Drain current of a thin-film transistor in terms of its end charges

In a transistor with a thin, undoped, trap-free channel, the gate and drain voltages act on the current through two quantities: the electron charge per unit area at the source end of the channel and the same charge at the drain end. We first relate the local charge to the voltages, then integrate the drift-diffusion equation from source to drain. The resulting formula contains subthreshold, linear and saturated operation as limits.

1. Conventions and premises

The device is an n-channel transistor with one gate. The film has width W, length L and thickness t. The coordinate x runs from the source (x = 0) to the drain (x = L). The gate voltage V_G and the drain voltage V_D ≥ 0 are measured from the source. The drain current I_D is positive when conventional current enters the drain, so that electrons move toward increasing x.

The elementary charge is q > 0, Boltzmann's constant is k, and the thermal voltage is φ_t = kT/q. With an electron density n, the film holds a charge −Q per unit area, where Q = qnt is positive. The gate insulator has permittivity ε_i, thickness t_i and capacitance per unit area C_i = ε_i/t_i.

The premises are these.

P1. Mobile electrons are the sole charge in the film: there are no dopants, traps or holes. The insulator and its interfaces carry no charge and no dipole layer, and no field leaves the back of the film.

P2. The film is thin: its electrostatic potential and electron density are taken as uniform across its thickness.

P3. The channel is gradual: at each x, up to both ends, the charge follows from the one-dimensional electrostatics of the gate capacitor.

P4. The electrons are nondegenerate. They obey Boltzmann statistics with a local quasi-Fermi level, an effective density of states N_c and a uniform temperature T.

P5. Electrons move by drift and diffusion with a constant mobility μ. Under P4 the Einstein relation gives the diffusion coefficient D = μφ_t.

P6. The state is steady, with no gate leakage, generation or recombination.

P7. The contacts are ideal: at each end of the channel the quasi-Fermi level equals the Fermi level of the contact.

2. The charge at one point of the channel

Take the Fermi level of the source as the zero of energy. Write the conduction-band edge as E_c = −qψ(x) and the electron quasi-Fermi level as E_Fn = −qV(x). Then ψ is the electrostatic potential of the film, with its zero fixed by this choice, and V is called the channel voltage. By P7, V(0) = 0 and V(L) = V_D.

By P4 the density is n = N_c exp[(E_Fn − E_c)/kT]. Multiplying by qt, as P2 allows, gives

Q = Q_0 exp[(ψ − V)/φ_t], with Q_0 = qN_c t.   (1)

The nondegeneracy premise therefore means Q ≪ Q_0.

Let Φ_G be the work function of the gate and χ the electron affinity of the film. The vacuum level lies at −qV_G + Φ_G on the gate side and at −qψ + χ on the film side. The voltage across the insulator is the second minus the first, divided by q. It equals V_G − V_0 − ψ, where V_0 = (Φ_G − χ)/q is a constant of the device.

By P1 and P3, Gauss's law makes the field in the insulator Q/ε_i. The voltage across it is thus also Qt_i/ε_i = Q/C_i. Equating the two expressions gives

ψ = V_G − V_0 − Q/C_i.   (2)

The logarithm of (1) reads ψ − V = φ_t ln(Q/Q_0). Inserting (2) eliminates ψ:

V_G − V_0 − V = Q/C_i + φ_t ln(Q/Q_0).   (3)

The first term on the right is the voltage across the insulator. The second is the position of the quasi-Fermi level relative to the band edge, in volts. Their sum rises steadily from −∞ to +∞ as Q goes from 0 to ∞, so every value of V_G − V has one positive solution Q.

The end charges are the solutions at the two contacts: Q_S for V = 0 and Q_D for V = V_D. Because V_D ≥ 0, they satisfy Q_S ≥ Q_D > 0.

3. The current at one point of the channel

By P5 the electron current density along x is

J = qμnE + qD dn/dx, with E = −dψ/dx.

A positive drain current flows toward decreasing x, so I_D = −WtJ. Using Q = qnt and D = μφ_t,

I_D = μW [Q dψ/dx − φ_t dQ/dx].   (4)

The first term is drift and the second is diffusion. The gate is an equipotential, so differentiating (2) along the channel gives

dψ/dx = −(1/C_i) dQ/dx.

The field along the channel is thus set by the charge gradient, and (4) becomes

I_D = −μW (Q/C_i + φ_t) dQ/dx.   (5)

Where Q falls toward the drain, both terms are positive: drift and diffusion carry electrons the same way. Their local ratio is Q/(C_i φ_t). This defines the thermal charge

Q_T = C_i φ_t,

above which drift is the larger part of the local current and below which diffusion is.

The same current can be written with the channel voltage. Differentiating (3) gives dV/dx = −(1/C_i + φ_t/Q) dQ/dx, and comparison with (5) shows that

I_D = μWQ dV/dx.   (6)

The gradient of the quasi-Fermi level therefore accounts for drift and diffusion together.

4. Integration from source to drain

By P6 no current enters or leaves the channel between the contacts, so I_D does not depend on x. Integrate (5) from x = 0 to x = L. The left side gives I_D L. On the right, μ is constant and comes outside the integral, and Q becomes the integration variable. Reversing its limits absorbs the minus sign:

I_D L = μW ∫ (Q/C_i + φ_t) dQ, taken from Q_D to Q_S.

The antiderivative is

G(Q) = Q²/(2C_i) + φ_t Q,

so that I_D = μ(W/L)[G(Q_S) − G(Q_D)]. Written out, this is the result:

I_D = μ(W/L) [(Q_S² − Q_D²)/(2C_i) + (kT/q)(Q_S − Q_D)].   (7)

The quadratic term is the drift current averaged over the channel length, and the linear term is the averaged diffusion current. The current vanishes at V_D = 0, where the end charges are equal, and changes sign when they are exchanged.

No step assumed that Q is large or small compared with Q_T. Equation (7), with Q_S and Q_D from (3), therefore holds below, at and above threshold, at every bias for which P1 to P7 hold.

5. Finding the end charges

Measure charge in units of Q_T by writing u = Q/Q_T. The logarithm in (3) splits into ln u + ln(Q_T/Q_0). Absorb the constant part into a threshold voltage, which we define as

V_T = V_0 + φ_t ln(Q_T/Q_0).   (8)

Dividing (3) by φ_t now gives

u + ln u = v, with v = (V_G − V_T − V)/φ_t.   (9)

Exponentiating yields u exp(u) = exp(v). The principal branch W_L of the Lambert function is defined as the inverse of u exp(u) for positive u, so

u_S = W_L(exp[(V_G − V_T)/φ_t]),
u_D = W_L(exp[(V_G − V_T − V_D)/φ_t]).   (10)

With this definition of threshold, the source charge at V_G = V_T is W_L(1) = 0.567 times Q_T.

Substituting Q = Q_T u in (7) and factoring the difference of squares gives

I_D = I_0 (u_S − u_D)(1 + m),   (11)

where

I_0 = μC_i φ_t² W/L and m = (u_S + u_D)/2.

In the factor 1 + m, the 1 comes from diffusion and m comes from drift. The drift share of the length-averaged current is therefore m/(1 + m).

6. The three operating regimes

Subthreshold. Let u_S ≪ 1, which implies u_D ≪ 1 and m ≪ 1. In u exp(u) = exp(v) the factor exp(u) tends to 1, so u tends to exp(v) at both ends. Equation (11) becomes

I_D ≈ I_0 exp[(V_G − V_T)/φ_t] [1 − exp(−V_D/φ_t)].   (12)

This is a diffusion current. It is exponential in the gate voltage, and it levels off with drain voltage on the scale φ_t.

Linear operation. Let u_D ≫ 1, which implies u_S ≫ 1 and m ≫ 1. Subtracting (9) at the drain from (9) at the source gives

V_D/φ_t = (u_S − u_D) + ln(u_S/u_D).

The logarithm is at most (u_S − u_D)/u_D, so in this limit u_S − u_D ≈ V_D/φ_t. Also (ln u)/u tends to zero for large u, so u/v tends to 1 at each end and m ≈ (V_G − V_T − V_D/2)/φ_t. To leading order (11) becomes

I_D ≈ μC_i (W/L) [(V_G − V_T)V_D − V_D²/2].   (13)

This is a drift current, proportional to V_D when V_D ≪ V_G − V_T.

Saturation. Raising V_D at fixed V_G leaves u_S unchanged and lowers u_D. Since u_D > 0, equation (9) gives the bound u_D < exp[(V_G − V_T − V_D)/φ_t]. Once V_D exceeds V_G − V_T, the drain charge is therefore bounded by a decaying exponential, and the current approaches

I_sat = I_0 (u_S²/2 + u_S).   (14)

The remaining difference is I_sat − I_D = I_0 (u_D²/2 + u_D), which goes smoothly to zero. If in addition u_S ≫ 1, the leading term of (14) is the square law

I_sat ≈ μC_i (W/L)(V_G − V_T)²/2.   (15)

7. Conductances and swing

Differentiating (3) gives dQ/d(V_G − V) = Q/(Q/C_i + φ_t). The denominator is dG/dQ, so the chain rule gives dG/d(V_G − V) = Q. The gate voltage acts on both end charges, while the drain voltage acts on Q_D and leaves Q_S fixed. The transconductance and the output conductance are therefore

g_m = ∂I_D/∂V_G = μ(W/L)(Q_S − Q_D),
g_d = ∂I_D/∂V_D = μ(W/L) Q_D.   (16)

For V_D > 0, dividing g_m by (11) cancels the charge difference:

g_m/I_D = 1/[φ_t (1 + m)].   (17)

The swing S is the gate voltage per decade of current, S = ∂V_G/∂(log₁₀ I_D). From (17),

S = (1 + m) φ_t ln 10.   (18)

Since m is positive, S exceeds φ_t ln 10 and approaches that value in the subthreshold limit.

8. Illustration: a model IGZO transistor near threshold

Consider a model of an indium gallium zinc oxide (IGZO) transistor at T = 400 K that obeys P1 to P7. All its device parameters are assumed round values, and the results belong to this model and not to measured IGZO:

Channel width W = 100 µm and length L = 10 µm
Film thickness t = 5 nm and relative permittivity 10
Insulator thickness t_i = 100 nm and relative permittivity 4
Mobility μ = 10 cm²/(V s) at this temperature
Effective density of states N_c = 8 × 10¹⁸ cm⁻³ at this temperature
Offset voltage V_0 = 0.5 V

These give the scales of the problem:

φ_t = 34.5 mV
C_i = 35.4 nF/cm²
Q_T = 1.22 nC/cm²
Q_0 = 641 nC/cm²
V_T = 0.284 V
I_0 = 4.21 nA

Apply V_G = 0.32 V, which is 35.9 mV above threshold, and V_D = 0.1 V. The right side of (9) is 1.04 at the source and −1.86 at the drain. Equation (10) gives u_S = 1.02 and u_D = 0.136, so the end charges are

Q_S = 1.25 nC/cm² and Q_D = 0.166 nC/cm².

In (7) the drift term contributes 2.15 nA and the diffusion term 3.72 nA. The drain current is

I_D = 5.88 nA.

Integrating (6) numerically, as μ(W/L) times the integral of Q over V from 0 to V_D, gives the same value, 5.88 nA. Diffusion carries the larger part, although the gate is above threshold. The current is 90.6% of the saturation value (14), and g_m/I_D = 18.4 V⁻¹.

At this bias u_S is close to 1, so neither u_S ≪ 1 nor u_S ≫ 1 is met. The subthreshold formula (12) gives 11.3 nA, which is 1.92 times the result of (7). The square law, taken in its saturated form (15) because V_D > V_G − V_T, gives 2.28 nA, which is 0.388 times that result.

Sweeping the gate at the same drain voltage, and applying (10), (11) and (18), follows the transition through threshold:

V_G (V) | u_S | u_D | I_D (nA) | drift share (%) | S (mV/decade)
0.1 | 0.00477 | 2.63 × 10⁻⁴ | 0.0190 | 0.251 | 79.6
0.2 | 0.0804 | 0.00477 | 0.332 | 4.09 | 82.7
0.3 | 0.749 | 0.0804 | 3.98 | 29.3 | 112
0.4 | 2.46 | 0.749 | 18.8 | 61.6 | 207
0.6 | 7.19 | 4.71 | 72.5 | 85.6 | 552

The largest charge in the sweep, Q_S in the last row, is 0.0137 times Q_0, in keeping with P4. For P2, Gauss's law makes the normal field in a film of permittivity ε_s fall from Q/ε_s at the insulator to zero at the back. The potential then varies across the film by less than Qt/ε_s, which for this largest charge is 0.144 times φ_t.

In the first row the current is almost all diffusion, and the swing lies within 1% of its lower limit φ_t ln 10 = 79.4 mV per decade. In the last row both end charges exceed Q_T and drift carries most of the current. Equation (7) gives both rows and every bias between them.

The drift and diffusion terms of (7) cross where m = 1, at V_G = 0.359 V, somewhat above the threshold V_T = 0.284 V. The figure shows both terms and their sum I_D against the gate voltage, on a logarithmic current scale, at V_D = 0.1 V and T = 400 K. Well below the crossing I_D follows the exponential rise of the diffusion term; above it the diffusion term levels off and drift supplies most of the further increase.

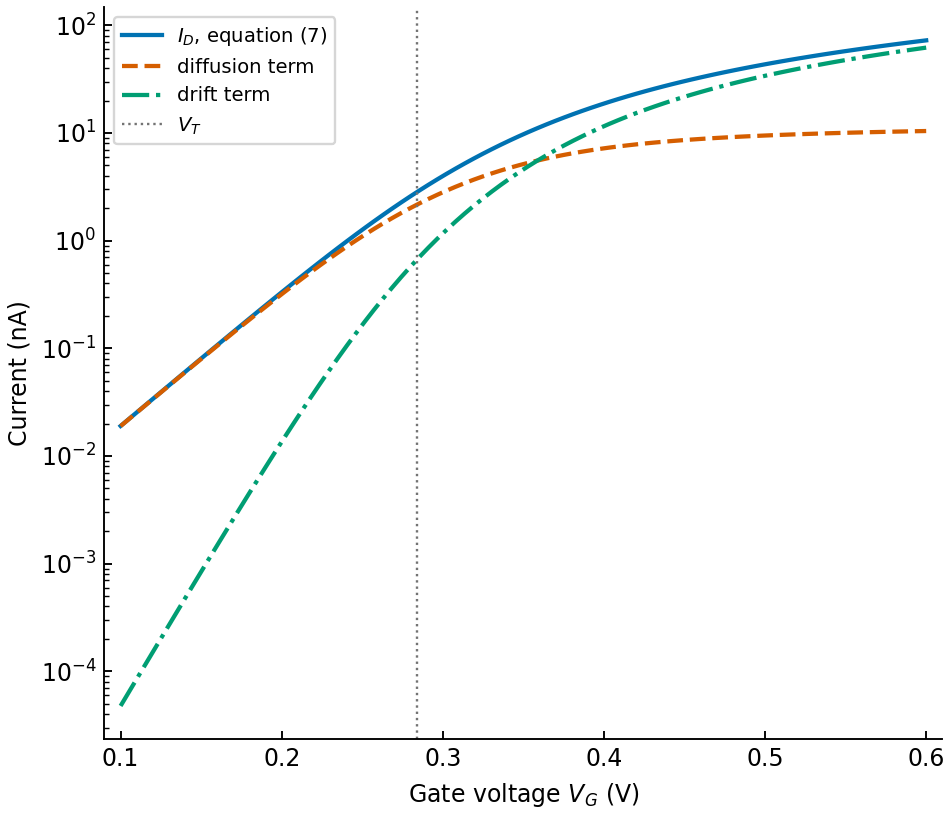

